Threshold-voltage uncertainty of charge-integration sensing

LECTURER: Your spread of 12.2 mV is wrong, so we look for the faulty line. State the circuit before the algebra.

STUDENT: A sense node of capacitance C is precharged to V_pre. An n-channel memory cell at fixed gate voltage V_G then draws a constant current I from the node for a time t. A clamp fixes the cell's drain voltage, so I does not depend on the node voltage. At time t a comparator tests whether the node has fallen to V_trip.

LECTURER: And the quantity you want?

STUDENT: I define ΔV = V_pre − V_trip > 0. A cell exactly at the decision boundary obeys I t = C ΔV. Its threshold voltage V_T is the read boundary, and σ_VT is the standard deviation of that boundary across sense channels.

LECTURER: Now the numbers.

STUDENT: The cell stores four bits and the nominal swing is ΔV = 0.5 V. Everything else is an assumed model:

C = 100 fF, with σ_C/C = 2 %
t = 1000 ns, with σ_t/t = 1 %
transconductance g_m = 100 nA/V at the boundary
comparator offset spread σ_os = 5 mV
precharge-level spread σ_pre = 15 mV

The errors are small, independent and of zero mean. The nominal boundary current is C ΔV/t = 50 nA, so I/g_m = 0.500 V.

THE WRONG ATTEMPT

STUDENT:
(W1) I = C ΔV/t.
(W2) σ_VT = (I/g_m) √[(σ_C/C)² + (σ_V/ΔV)² + (σ_t/t)²].
(W3) The comparator makes the voltage decision, so σ_V = σ_os.
(W4) Therefore σ_VT = 12.2 mV. [Wrong]

THE SYMPTOM

LECTURER: Take two channels with equal C, equal t and equal comparator offset. Precharge the second one higher by σ_pre. What happens to its boundary?

STUDENT: It must lose the extra charge C σ_pre in the same time. Its boundary current is therefore higher by C σ_pre/t = 1.50 nA. If g_m is constant over that interval, the boundary V_T is lower by C σ_pre/(g_m t) = 15 mV.

LECTURER: Compare that with W4.

STUDENT: It is larger than my total. But it is one particular shift, and a single sample may exceed a standard deviation.

LECTURER: This shift is no random sample. For small errors the boundary responds linearly to the precharge level, so to first order a displacement of one σ_pre produces a shift as large as the standard deviation that this source contributes. Variances of independent sources add, and none is negative. The total cannot be smaller than one of its parts, yet yours is.

THE FAULTY LINE

STUDENT: Then W2 must be missing a term.

LECTURER: W2 stands if σ_V is the standard deviation of ΔV. The faulty line is W3. ΔV is a difference of two levels, and you gave a spread to one of them.

STUDENT: Precharging is over before the integration begins. It is an initial condition, not part of the measurement.

LECTURER: The initial condition fixes how much charge must leave before the comparator trips. That charge is C(V_pre − V_trip), and V_pre stands in it with the same weight as V_trip.

STUDENT: Suppose the trip level follows the precharge level volt for volt. Then the precharge error cancels.

LECTURER: It does, because ΔV then keeps its value. In general

σ_V² = σ_pre² + σ_trip² − 2 cov(V_pre, V_trip).

Your cancellation needs the covariance term. Your model declares the errors independent, which sets that term to zero.

THE MENDED DERIVATION

STUDENT: Then I start again from the trip level. I write V_trip = V_ref + V_os, with V_ref free of spread and V_os the comparator offset. So

ΔV = V_pre − V_ref − V_os.

LECTURER: Take small changes of I = C ΔV/t and divide by I.

STUDENT:
(1) δI/I = δC/C + (δV_pre − δV_os)/ΔV − δt/t.

LECTURER: Now turn current into threshold voltage. Let the cell current depend on V_G and V_T through V_G − V_T alone, with g_m = ∂I/∂V_G > 0.

STUDENT: At fixed V_G a rise in V_T lowers the current:
(2) δI = −g_m δV_T.
Combining the two gives
(3) δV_T = −(I/g_m) [δC/C + (δV_pre − δV_os)/ΔV − δt/t].
The offset and the time carry the opposite sign to the other two. Shouldn't they offset part of the spread?

LECTURER: Square (3) and average. Each sign disappears from its own square, and each cross term is a product of independent errors of zero mean, so it averages to zero.

STUDENT: That leaves
(4) σ_VT = (I/g_m) √[(σ_C/C)² + (σ_pre² + σ_os²)/ΔV² + (σ_t/t)²].
This is W2 with σ_V² = σ_pre² + σ_os².

LECTURER: Insert the numbers.

STUDENT: σ_V = 15.8 mV, and σ_VT = 19.4 mV.

LECTURER: Check it against the symptom.

STUDENT: The corrected variance minus the wrong variance should be the precharge contribution. The square root of that difference is 15 mV, which equals the shift between the two channels.

At what precharge spread does my wrong total fall below the precharge contribution alone? I plot both totals and that contribution against σ_pre, with ΔV = 0.5 V, σ_os = 5 mV and all other model values held fixed. The wrong total stays flat and is overtaken at σ_pre = 12.2 mV, below the marked model value, while the corrected total stays above the contribution throughout.

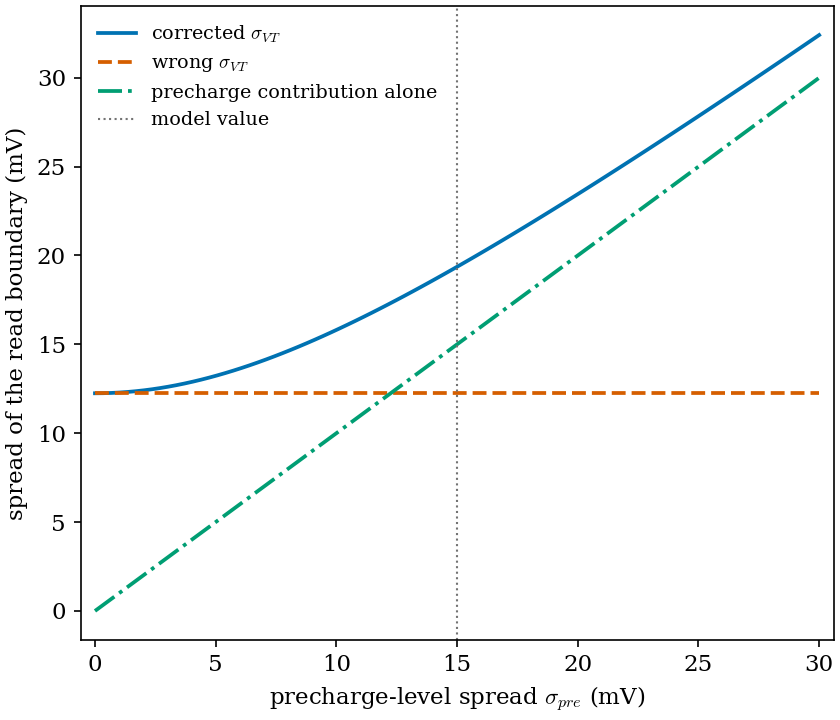

THE SIZE OF THE ERROR

STUDENT: I still missed only 7.12 mV. Why should a four-bit cell care?

LECTURER: Express it in level spacings. Four bits need 2⁴ levels, which have 2⁴ − 1 gaps. Assume equally spaced levels whose lowest and highest centres lie 6 V apart.

STUDENT: Each gap is 400 mV.

LECTURER: Reserve a band from −3σ_VT to +3σ_VT around each read boundary, as an assumed design rule.

STUDENT: The wrong budget reserves 73.5 mV, or 18.4 % of a gap. The corrected one reserves 116 mV, or 29.0 %. The slip hides 42.7 mV at each boundary.

LECTURER: And relative to the correct spread?

STUDENT: My σ_VT was too small by 36.8 %. The omitted precharge term carries 60 % of the corrected variance.

I could escape by reading the cell in subthreshold, where the prefactor is small.

LECTURER: Derive that prefactor first. Take I = I₀ exp[q(V_G − V_T)/(n kT)], where q is the elementary charge, k is Boltzmann's constant, T is the absolute temperature, n is the slope factor and I₀ is constant.

STUDENT: Differentiating gives g_m = qI/(n kT), so I/g_m = n kT/q. For a second model cell with assumed n = 1.5 and T = 300 K, this is 38.8 mV. With the same relative errors, the wrong spread is 0.950 mV and the corrected one is 1.50 mV.

LECTURER: So what did you escape?

STUDENT: The absolute error shrinks with the prefactor. The relative error stays at 36.8 %, because I/g_m cancels from the ratio of the two spreads.